# Cancelling the effect of a common Early voltage in a time-domain flash multiplier

## Problem

A model of a 55 nm NOR flash column computes a weighted sum. Four cells share a bit line of constant capacitance $C$, which is precharged to $V_0$ and left floating at $t=0$. The weight of cell $i$ is stored as its nominal current $I_i$, and its input is the width $t_i$ of a rectangular word-line pulse.

With its word line off, a cell draws no current. With its word line on, it draws

$$
I_i\left(1+\frac{V}{V_A}\right),
$$

where $V$ is the bit-line voltage. This law is assumed to hold from $V_0$ down to the comparator threshold $V_s$, with $0<V_s<V_0$. The nominal current is thus the current extrapolated to $V=0$, and the output conductance is $I_i/V_A$. The Early voltage $V_A>0$ is common to all cells.

The column works in two phases of length $T$:

1. **Input phase, $0\le t\le T$.** The input pulses are applied in any order, with or without overlap.
2. **Readout phase, $T<t\le 2T$.** A reference cell with nominal current $I_R$ and the same $V_A$ continues the discharge. The output pulse starts when $V$ reaches $V_s$ and ends at $2T$. Its width is $t_{\rm out}$.

The comparator has no delay or offset, and switching injects no charge into the line.

| Quantity | Value | Status |
|---|---|---|
| Early voltage $V_A$ | 5 V | assumed |
| Line capacitance $C$ | 200 fF | assumed |
| Precharge voltage $V_0$ | 1.2 V | given |
| Threshold $V_s$ | 0.7 V | given |
| Phase length $T$ | 100 ns | given |

| Cell $i$ | Assumed $I_i$ (nA) | Given $t_i$ (ns) |
|---|---|---|
| 1 | 400 | 40 |
| 2 | 100 | 20 |
| 3 | 200 | 30 |
| 4 | 50 | 10 |

**(a)** Derive the condition for the line to reach $V_s$.

**(b)** Choose $I_R$ so that $t_{\rm out}$ is proportional to $\sum_i I_it_i$, and find $t_{\rm out}$.

**(c)** Compare back-to-back pulses in the orders 1, 2, 3, 4 and 4, 3, 2, 1.

**(d)** Find the error when a voltage-independent current sink replaces the reference cell.

**(e)** Find the effect of pulse order when cell 1 has a different Early voltage $V_A'$, assumed to be 4 V.

## Solution

### (a) The crossing condition

Let $s_i(t)$ be 1 while cell $i$ is on and 0 otherwise, and let the sums in this part include the reference cell. Charge conservation on the line gives

$$
C\frac{dV}{dt}=-\left(1+\frac{V}{V_A}\right)\sum_i I_i\,s_i(t).
$$

The voltage factor stands outside the sum because $V_A$ is common. Define the accumulated **nominal charge**

$$
Q(t)=\sum_i I_i\int_0^t s_i(t')\,dt'.
$$

The variables then separate as $dQ=-C\,dV/(1+V/V_A)$. Integration from $V_0$ to $V$ yields

$$
Q=CV_A\ln\frac{V_A+V_0}{V_A+V}, \tag{1}
$$

or, solved for the voltage,

$$
V=(V_A+V_0)\,e^{-Q/(CV_A)}-V_A. \tag{2}
$$

The voltage depends on the pulse history through the single quantity $Q$, and it falls monotonically as $Q$ grows. The line therefore reaches $V_s$ when $Q$ reaches

$$
\boxed{Q_s=CV_A\ln\frac{V_A+V_0}{V_A+V_s}} \tag{3}
$$

This threshold charge contains neither the weights nor the timing of the pulses. With the data,

$$
Q_s=200\ \mathrm{fF}\times 5\ \mathrm{V}\times\ln\frac{6.2\ \mathrm{V}}{5.7\ \mathrm{V}}=84.08\ \mathrm{fC}.
$$

The charge that actually leaves the capacitor is $C(V_0-V_s)$, or 100 fC. It exceeds $Q_s$ because each conducting cell draws more than its nominal current at $V>0$. In the limit $V_A\to\infty$, Eq. (3) reduces to $C(V_0-V_s)$.

### (b) Reference current and output

Write $q_i=I_it_i$. At the end of the input phase, the four cells have accumulated

$$
Q_{\rm in}=\sum_{i=1}^4 q_i=(16.0+2.0+6.0+0.5)\ \mathrm{fC}=24.5\ \mathrm{fC}.
$$

The largest possible value, with every $t_i=T$, is 75 fC. This is below $Q_s$, so no input pattern trips the comparator during the input phase.

Let the crossing occur at $T+\tau$, within the readout phase. Equation (3) requires $Q_{\rm in}+I_R\tau=Q_s$, so

$$
t_{\rm out}=T-\tau=\frac{Q_{\rm in}}{I_R}+\left(T-\frac{Q_s}{I_R}\right).
$$

The bracket is an offset independent of the inputs. It vanishes for

$$
I_R=\frac{Q_s}{T}=\frac{84.08\ \mathrm{fC}}{100\ \mathrm{ns}}=840.8\ \mathrm{nA}.
$$

With this choice,

$$
\boxed{t_{\rm out}=\sum_{i=1}^4\frac{I_i}{I_R}\,t_i} \tag{4}
$$

and the model gives

$$
t_{\rm out}=\frac{24.5\ \mathrm{fC}}{840.8\ \mathrm{nA}}=29.14\ \mathrm{ns}.
$$

No expansion in $V/V_A$ was made, so the cancellation is exact under the stated premises. The Early voltage sets the required $I_R$ but adds no nonlinearity. Each weight $I_i/I_R$ also equals the ratio of the actual cell and reference currents at any shared line voltage in the operating range.

### (c) Pulse order

Applying Eq. (2) to the running sum of nominal charges gives the following voltages.

| Pulses completed | $V$, order 1, 2, 3, 4 (V) | $V$, order 4, 3, 2, 1 (V) |
|---|---|---|
| One | 1.1016 | 1.1969 |
| Two | 1.0894 | 1.1598 |
| Three | 1.0530 | 1.1475 |
| Four | 1.0499 | 1.0499 |

Cell 1 removes an actual charge of 19.68 fC when it comes first and 19.52 fC when it comes last, at a lower line voltage. The other cells make up the difference, and both sequences remove 30.01 fC in total. Readout starts from the same voltage, so $t_{\rm out}$ is the same.

The order independence of the crossing *time* rests on all input pulses ending before the crossing. If the threshold were raised to 1.1016 V, Eq. (3) would give $Q_s=q_1$ for both orders. The forward sequence would reach this charge at 40 ns. The reverse sequence would reach it at

$$
t_2+t_3+t_4+\frac{q_1-(q_2+q_3+q_4)}{I_1}=78.75\ \mathrm{ns}.
$$

### (d) Readout with a voltage-independent sink

Replace the reference cell by a constant current $I_0=C(V_0-V_s)/T$, or 1000 nA, which keeps the output zero for zero input. The readout time is now $\tau=C[V(T)-V_s]/I_0$, so the output width is

$$
t_{\rm out}'=T\,\frac{V_0-V(T)}{V_0-V_s}.
$$

Introduce the normalised sum $y=Q_{\rm in}/Q_s$ and the constant $L=Q_s/(CV_A)=0.0841$. Equation (2) then gives

$$
\frac{t_{\rm out}'}{T}=\frac{1-e^{-Ly}}{1-e^{-L}}, \tag{5}
$$

whereas Eq. (4) reads $t_{\rm out}/T=y$. For the given inputs, $y=0.2914$ and $t_{\rm out}'$ is 30.01 ns, which is too long by 0.87 ns.

The error $t_{\rm out}'-t_{\rm out}$ is concave in $y$ and vanishes at $y=0$ and $y=1$. Setting its derivative to zero locates the maximum at

$$
y_*=\frac1L\ln\frac{L}{1-e^{-L}}=0.496.
$$

The error there is 1.05 ns, or 1.05% of the full scale $T$. A gain and offset correction cannot remove it, because Eq. (5) is curved. The reference cell of part (b) avoids this error by sharing the voltage factor of the weight cells.

The error of the constant sink forms a nearly symmetric arch that peaks close to mid-scale and flattens as the Early voltage grows. The curves show $t_{\rm out}'-t_{\rm out}$ from Eq. (5) against $y$ for the assumed $V_A=5$ V and for half and twice that value, with $V_0=1.2$ V, $V_s=0.7$ V and $T=100$ ns held fixed. With the reference cell and $I_R=Q_s/T$, the error would be zero for every $y$ in all three cases.

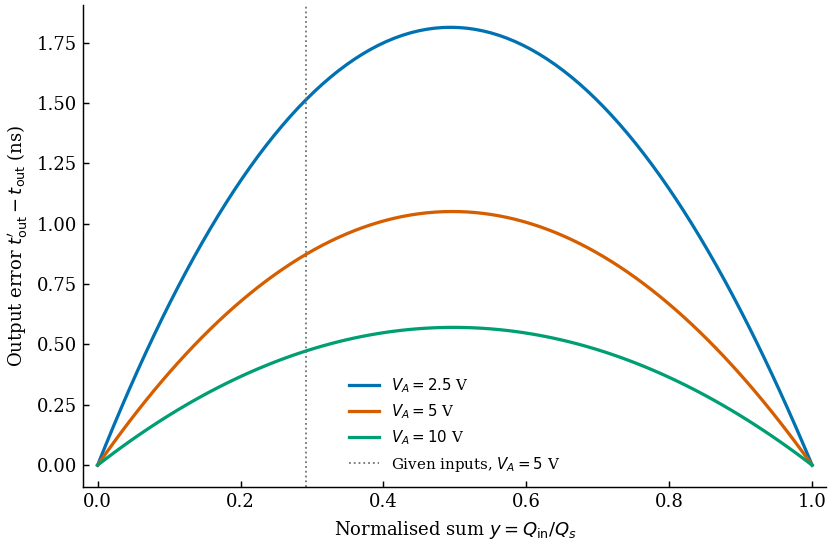

### (e) Unequal Early voltages

Treat cell 1 as one block and cells 2 to 4 as another, with no overlap between the blocks. Define

$$
r_a=e^{-q_1/(CV_A')},\qquad r_b=e^{-(q_2+q_3+q_4)/(CV_A)}.
$$

By Eq. (2), the blocks transform a starting voltage $V$ into

$$
f_a(V)=r_aV-V_A'(1-r_a),\qquad f_b(V)=r_bV-V_A(1-r_b).
$$

When the two orders are subtracted, the terms $r_ar_bV_0$ cancel and leave

$$
f_b(f_a(V_0))-f_a(f_b(V_0))=(V_A'-V_A)(1-r_a)(1-r_b). \tag{6}
$$

For nonzero charges, the two orders therefore give the same voltage if and only if the Early voltages are equal. Here the difference is −0.168 mV, so the line ends lower when cell 1 comes first.

The reference cell still has Early voltage $V_A$. Applying Eq. (1) to the readout phase, from $V(T)$ to $V_s$, gives

$$
t_{\rm out}=T-\frac{CV_A}{I_R}\ln\frac{V_A+V(T)}{V_A+V_s}.
$$

The output is 30.026 ns with cell 1 first and 29.993 ns with cell 1 last, against 29.138 ns for matched cells. In this model the mismatch lengthens the output in both orders and makes it depend on the order by 33 ps.